A flat surface can mix two conduction valleys only if their in-plane wave vectors $k_t$ agree up to a reciprocal vector of the surface. The phrase "up to" turns one comparison into many: each valley must be held against every shifted copy of the others. For a silicon film with a (111) surface, all of these comparisons fit on one map. The valley positions, taken from an empirical pseudopotential model of unstrained silicon, are projected along the film normal.

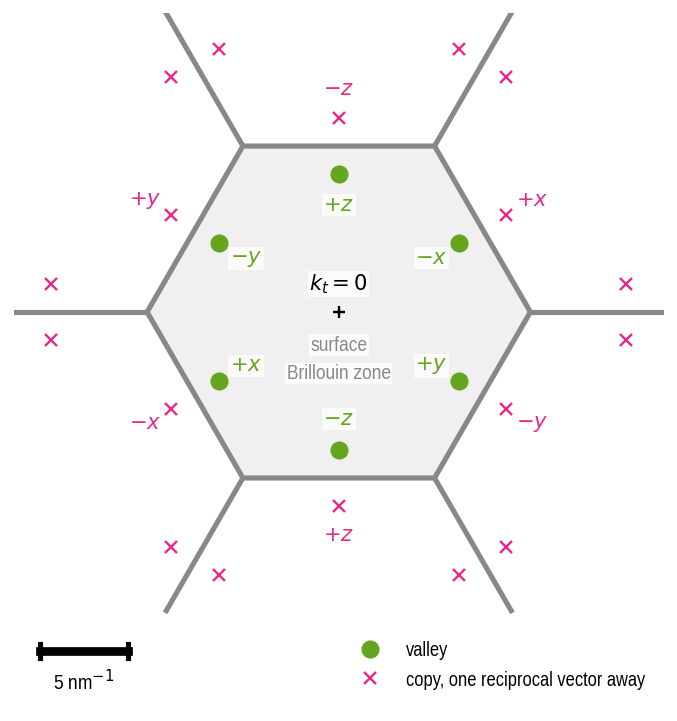

Mixing would require a cross to fall on a dot. Start at the dot $+z$, at the top of the hexagon, and look for the nearest cross. It lies just across the zone edge and belongs to $-z$, the valley whose own dot is farthest away. The same holds for each of the six: the closest partner, once reciprocal vectors are allowed, is the opposite valley.

The zone edge lies midway between dot and cross, and this ties the gap to the bulk band structure. The midpoint of the edge is the projection of the bulk point X, at a distance $2\pi/a$ from the zone centre, where $a$ is the lattice constant. Let $h$ be the distance on the map from the centre to this midpoint, and $f$ the fraction of the way to the edge at which the dot sits. The mismatch is then

$$g = 2(1-f)\,h .$$

Measure $f$ with a ruler and you have also found how far along the line from the zone centre to X the silicon minimum lies. Were the minimum at X itself, $f$ would be 1 and dot and cross would merge. They would then mark a single valley: opposite X points differ by a bulk reciprocal vector, so the crystal would have three valleys instead of six.

The scale bar gives $g$ directly, and $2\pi/g$ turns it into a length: about 2 nm. A surface modulation with this period, along the direction from dot to cross, could supply the missing wave vector. The flat surface, with only the periodicity of the bulk plane, cannot. Steps or a reconstruction with a longer period may therefore relax the rule.